\appendix
\section{Gold uptake controlled by dislocation sinks}

\subsection{Model and conventions}

Interstitial gold, Au$_i$, enters silicon lattice sites by the kick-out reaction
\begin{equation}
\mathrm{Au}_i \rightleftharpoons \mathrm{Au}_s + I ,
\label{eq:kick}
\end{equation}
where $I$ is a silicon self-interstitial. Concentrations are written $C_i$, $C_s$ and $C_I$, equilibrium values carry the superscript eq, and the filling is $y=C_s/C_s^{\mathrm{eq}}$. The self-interstitial diffusivity is $D_I$. The sink strength $k^2$, an inverse area, is defined by the loss rate $k^2D_I(C_I-C_I^{\mathrm{eq}})$ per unit volume, with $C_I$ averaged over the region.

The premises are as follows.
\begin{itemize}
\item The region exchanges no self-interstitials with the surfaces, and dislocations are the sole sinks.
\item Interstitial gold is supplied fast enough to hold $C_i=C_i^{\mathrm{eq}}$.
\item Reaction \eqref{eq:kick} is the sole path to substitutional gold and obeys dilute mass action, applied to averages over the region.
\item The layer starts without substitutional gold, and $C_I^{\mathrm{eq}}/C_s^{\mathrm{eq}}\to0$ at fixed $D_IC_I^{\mathrm{eq}}$.
\end{itemize}

The model layer is silicon at 850~$^\circ$C with a density $\rho=$ 10⁸~cm$^{-2}$ of misfit-related dislocations, taken as straight parallel lines. Its other parameters are assumed: $C_s^{\mathrm{eq}}=$ 2 × 10¹⁵~cm$^{-3}$, $D_IC_I^{\mathrm{eq}}=$ 10⁴~cm$^{-1}$\,s$^{-1}$, and a capture radius $r_0=$ 2~nm, at which each line holds $C_I=C_I^{\mathrm{eq}}$.

\subsection{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} Mass action with $C_i=C_i^{\mathrm{eq}}$ gives $C_sC_I=C_s^{\mathrm{eq}}C_I^{\mathrm{eq}}$, hence
\begin{equation}
C_I=\frac{C_I^{\mathrm{eq}}}{y} .
\label{eq:mass}
\end{equation}
Each gold atom that becomes substitutional releases one self-interstitial. Equating this production to the loss at sinks gives
\begin{equation}
C_s^{\mathrm{eq}}\frac{dy}{dt}=k^2D_IC_I^{\mathrm{eq}}\left(\frac1y-1\right).
\label{eq:rate}
\end{equation}
The sinks are dislocations, and their density is an inverse area, so the attempt sets
\begin{equation}
k^2=\rho .
\label{eq:slip}
\end{equation}
Separating variables and integrating from $y=0$ then gives
\begin{equation}
-y-\ln(1-y)=\frac{\rho D_IC_I^{\mathrm{eq}}}{C_s^{\mathrm{eq}}}\,t .
\label{eq:wrong}
\end{equation}
For a filling $y=$ 0.9 the attempt predicts a time of 2810~s.

\subsection{The symptom}

Equation \eqref{eq:wrong} does not contain $r_0$. If the capture radius shrinks to zero at fixed $\rho$, the predicted filling time stays the same, although the absorbing surface has vanished.

Diffusion forbids this. Give each line a cylindrical cell of radius $R$, with
\begin{equation}
\pi R^2\rho=1 ,
\label{eq:cell}
\end{equation}
no flux through $r=R$, and uniform production in $r_0<r<R$. Let $\Phi$ be the number of self-interstitials absorbed per unit time and length of line. For $r\le R/2$ the inward flow is at least $3\Phi/4$, because at least that share of the production lies farther out. The concentration therefore rises between $r_0$ and $R/2$ by at least $(3\Phi/8\pi D_I)\ln(R/2r_0)$. It rises further outward, and at least three quarters of the cell lies beyond $R/2$, so the mean excess satisfies
\begin{equation}
\langle C_I\rangle-C_I^{\mathrm{eq}}\ \ge\ \frac{9\,\Phi}{32\pi D_I}\ln\frac{R}{2r_0} .
\label{eq:bound}
\end{equation}
At a given $y$, Eq.~\eqref{eq:mass} fixes the left-hand side. As $r_0\to0$ the logarithm diverges, so $\Phi\to0$ and the filling time must diverge.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Its dimensions are right, but it omits the dimensionless capture factor that relates the flow into a line to the mean excess around it. Equations \eqref{eq:mass} and \eqref{eq:rate} stand.

\subsection{Mended derivation}

First, the storage of self-interstitials can be dropped. By Eq.~\eqref{eq:mass},
\begin{equation}
\left|\frac{dC_I}{dt}\right|=\frac{C_I^{\mathrm{eq}}}{C_s^{\mathrm{eq}}y^2}\,\frac{dC_s}{dt},
\label{eq:storage}
\end{equation}
which vanishes relative to $dC_s/dt$ at each $y>0$ in the stated limit. The profile in the cell is accordingly taken as steady at the current production rate $g=dC_s/dt$, uniform over the cell:
\begin{equation}
\frac{D_I}{r}\frac{d}{dr}\left(r\frac{dC_I}{dr}\right)=-g .
\label{eq:diff}
\end{equation}
With $dC_I/dr=0$ at $R$ and $C_I=C_I^{\mathrm{eq}}$ at $r_0$, two integrations give
\begin{equation}
C_I-C_I^{\mathrm{eq}}=\frac{g}{2D_I}\left[R^2\ln\frac{r}{r_0}-\frac{r^2-r_0^2}{2}\right].
\label{eq:profile}
\end{equation}
Let $a=r_0/R$. Averaging over the area between $r_0$ and $R$ yields
\begin{equation}
\langle C_I\rangle-C_I^{\mathrm{eq}}=\frac{gR^2}{2D_I}\left[\frac{\ln(1/a)}{1-a^2}-\frac34+\frac{a^2}{4}\right].
\label{eq:mean}
\end{equation}
In the model layer $R=$ 564~nm and $a^2=$ 1.26 × 10⁻⁵. Dropping $a^2$, setting $g=k^2D_I(\langle C_I\rangle-C_I^{\mathrm{eq}})$ and using Eq.~\eqref{eq:cell} give
\begin{equation}
k^2=\frac{2\pi\rho}{\ln(R/r_0)-3/4} .
\label{eq:sink}
\end{equation}
This replaces Eq.~\eqref{eq:slip}. It tends to zero as $r_0\to0$, which removes the symptom.

Equation \eqref{eq:rate} now separates into $y\,dy/(1-y)=dt/\tau$, and the filling law is
\begin{equation}
-y-\ln(1-y)=\frac{t}{\tau},\qquad
\tau=\frac{C_s^{\mathrm{eq}}}{k^2D_IC_I^{\mathrm{eq}}} .
\label{eq:law}
\end{equation}
Solved for the filling with the principal branch $W_0$ of the Lambert function, it reads
\begin{equation}
y=1+W_0\!\left(-e^{-1-t/\tau}\right).
\label{eq:lambert}
\end{equation}
For small $y$ the left-hand side of Eq.~\eqref{eq:law} is $y^2/2$ to leading order. For $y\to1$ the same equation, written as $1-y=e^{-y-t/\tau}$, becomes a pure exponential. Thus
\begin{equation}
y\simeq\sqrt{\frac{2t}{\tau}}\quad(t\ll\tau),\qquad
1-y\simeq e^{-1-t/\tau}\quad(t\gg\tau).
\label{eq:limits}
\end{equation}
The uptake starts as the square root of time and ends exponentially.

How far does each limit carry towards the middle of the filling? The full law, Eq.~\eqref{eq:lambert}, is plotted with both limits against $t/\tau$, so that no parameter of the layer has to be fixed. Both limits lie above the full curve: the square root by 4.9\% at $t=\tau/100$, and the exponential form by 2.8\% at $t=\tau$.

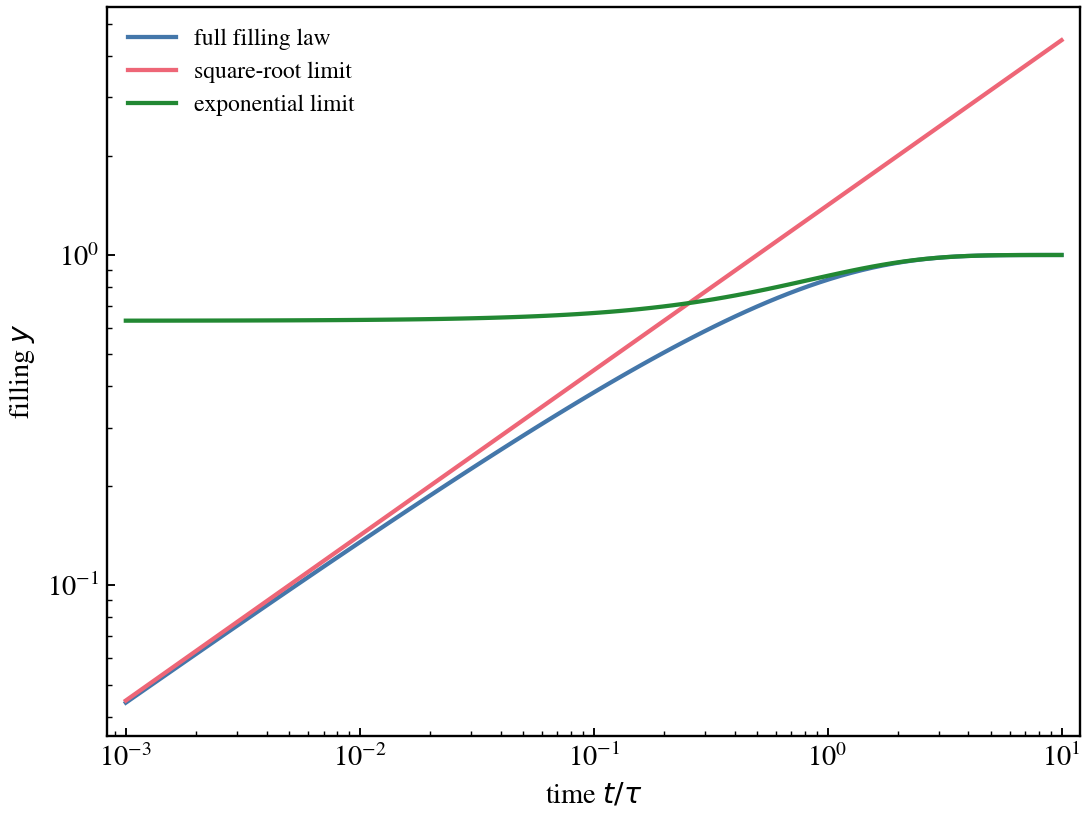

\subsection{Size of the error}

For the model layer the two sink strengths give:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Wrong, $k^2=\rho$ & Mended, Eq.~\eqref{eq:sink}\\
\hline
$k^2$ (cm$^{-2}$) & 10⁸ & 1.28 × 10⁸\\
$\tau$ (s) & 2000 & 1560\\
Time to $y=$ 0.9 (s) & 2810 & 2180\\
$y$ after 1800 s & 0.821 & 0.868\\
\hline
\end{tabular}
\end{center}

At any given filling, the wrong time exceeds the mended one by the same factor,
\begin{equation}
\frac{t_{\mathrm{wrong}}}{t}=\frac{k^2}{\rho}=\frac{2\pi}{\ln(R/r_0)-3/4} ,
\label{eq:error}
\end{equation}
which is 1.28 here: the slip overstates the filling time by 28\%. In the square-root regime it multiplies the filling at a given time by $\sqrt{\rho/k^2}=$ 0.882.

The sign of the error depends on the capture radius. The factor in Eq.~\eqref{eq:error} equals one at
\begin{equation}
r_0^*=R\,e^{-2\pi-3/4} ,
\label{eq:cross}
\end{equation}
which is 0.498~nm at this dislocation density. For $r_0<r_0^*$ the slip predicts filling that is too fast. For $r_0^*<r_0\ll R$, as in the model layer, it predicts filling that is too slow. Agreement at $r_0^*$ is a coincidence of parameters, since $r_0^*$ shifts with $\rho$ through $R$.